# Finding the tilt of a bent chain

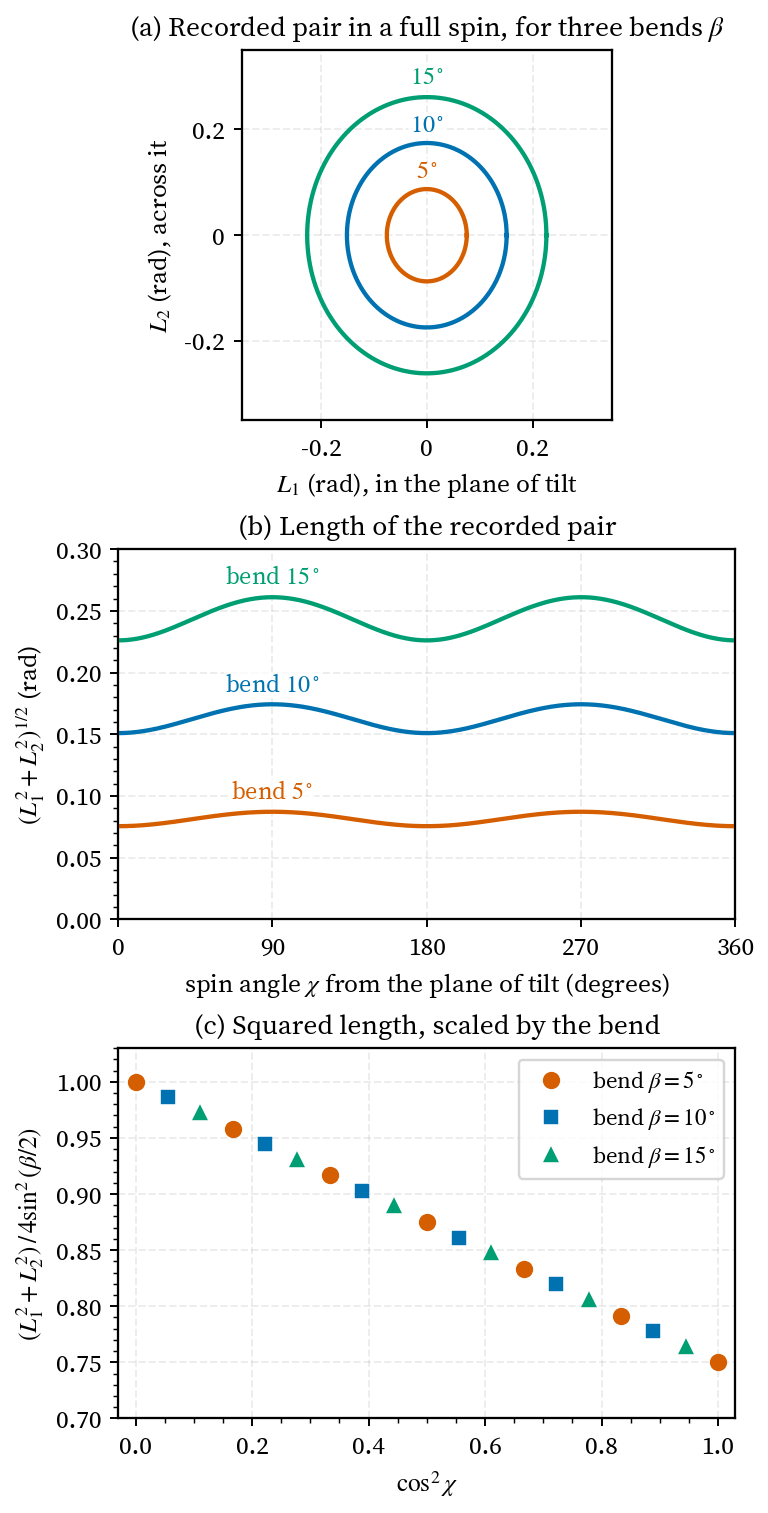

## Exercise

A chain of three atoms A–B–C is bent by an angle $\beta$, the amount by which the bond angle falls short of 180°. Let $u$ and $v$ be the unit vectors from B to A and from B to C. Their sum $u+v$ has length $2\sin(\beta/2)$ and is perpendicular to the chain's own axis $m$, the direction of $u-v$.

A geometry program records the bend as two numbers,

$$L_k = w_k\cdot(u+v),\qquad k=1,2,$$

where $w_1$ and $w_2$ are perpendicular unit vectors, both at right angles to a fixed reference axis $a$. The chain leans away from this reference: $m$ and $a$ enclose an angle $\tau$ between 0° and 90°. The vector $w_1$ lies in the plane of $m$ and $a$, called the plane of tilt.

The curves were computed from this geometry alone. Each chain is rigid and makes one full turn about $m$. The spin angle $\chi$ is the angle between $u+v$ and the plane of tilt. All three chains have the same $\tau$, which is not written anywhere in the figure.

1. Find $\tau$ from panel (c), and explain why three different bends can share one line.
2. Check the result with the top curve of panel (b). Which of the two panels fixes $\tau$ more sharply?
3. The program now optimizes a chain with this same tilt, with $m$ held fixed. The bending energy is $\tfrac{k}{2}|u+v|^2$, and a constant outside force pushes $u+v$ along the plane of tilt. The program takes Newton steps in $L_1$ with the exact gradient, but uses $k$ as the force constant. What happens to the distance from the minimum at each step? How low would the right-hand end of the line in panel (c) have to lie for the steps to stop converging?

## Solution

**1. The tilt from the line.** Split $u+v$ into a part in the plane of tilt, proportional to $\cos\chi$, and a part across that plane, proportional to $\sin\chi$. The part across is perpendicular to $a$ as well as to $m$, so it is recorded in full. The part in the plane is inclined to $w_1$ by the angle $\tau$, so only a fraction $\cos\tau$ of it is recorded. Hence

$$\frac{L_1^2+L_2^2}{4\sin^2(\beta/2)}=\cos^2\tau\cos^2\chi+\sin^2\chi = 1-\sin^2\tau\,\cos^2\chi .$$

Plotted against $\cos^2\chi$, this is a straight line that starts at 1 and ends at $\cos^2\tau$. The bend has dropped out: it sets the length of $u+v$, and the division removes exactly that. What remains is the direction of the chain, which all three share.

The last orange circle, at $\cos^2\chi=1$, stands at 0.75. So

$$\cos\tau=\sqrt{0.75}=0.866,\qquad \tau=30^\circ .$$

**2. The check.** In panel (b) the troughs belong to $u+v$ lying in the plane of tilt, and the crests to $u+v$ standing across it. Their ratio is therefore $\cos\tau$ itself. For the top curve the trough is near 0.226 rad and the crest near 0.261 rad:

$$\cos\tau\approx\frac{0.226}{0.261}=0.866,$$

again 30°. The other two curves must give the same ratio, although their waves look flatter; so must the width and height of each ellipse in panel (a).

Panel (c) is the sharper instrument. An error of 0.005 in reading its right-hand end moves $\tau$ by about a third of a degree. An error of 0.002 rad in the trough of the top curve in panel (b) moves it by about one degree.

**3. The Newton steps.** Let $q$ be the component of $u+v$ in the plane of tilt, so that $L_1=q\cos\tau$. With a constant push $f$, the energy along this direction is

$$V=\tfrac{k}{2}q^2-fq,$$

with its minimum at $q_0=f/k$. The gradient with respect to $L_1$ is

$$\frac{dV}{dL_1}=\frac{k(q-q_0)}{\cos\tau}.$$

Dividing by $k$ gives the step in $L_1$, and a second division by $\cos\tau$ turns it into a step in $q$:

$$\Delta q=-\frac{q-q_0}{\cos^2\tau}.$$

The step is too long by the factor $1/\cos^2\tau$, the reciprocal of the height just read from panel (c). Here it is $1/0.75=4/3$. The chain overshoots, and the distance from the minimum is multiplied by

$$1-\frac{1}{\cos^2\tau}=-\tan^2\tau=-\frac13 .$$

Each step lands on the other side of the minimum, at a third of the previous distance. The search still converges, but a deflection across the plane of tilt, recorded in full, would have arrived in one step.

Convergence requires $\tan^2\tau<1$, hence $\tau<45^\circ$. The line in panel (c) would then end above 0.5. If it ended exactly there, the chain would jump back and forth between two points at equal distances from the minimum; if it ended lower, every step would carry the chain farther away. The correct force constant for $L_1$ is $k/\cos^2\tau$, and with it the minimum is reached in a single step at any tilt below 90°.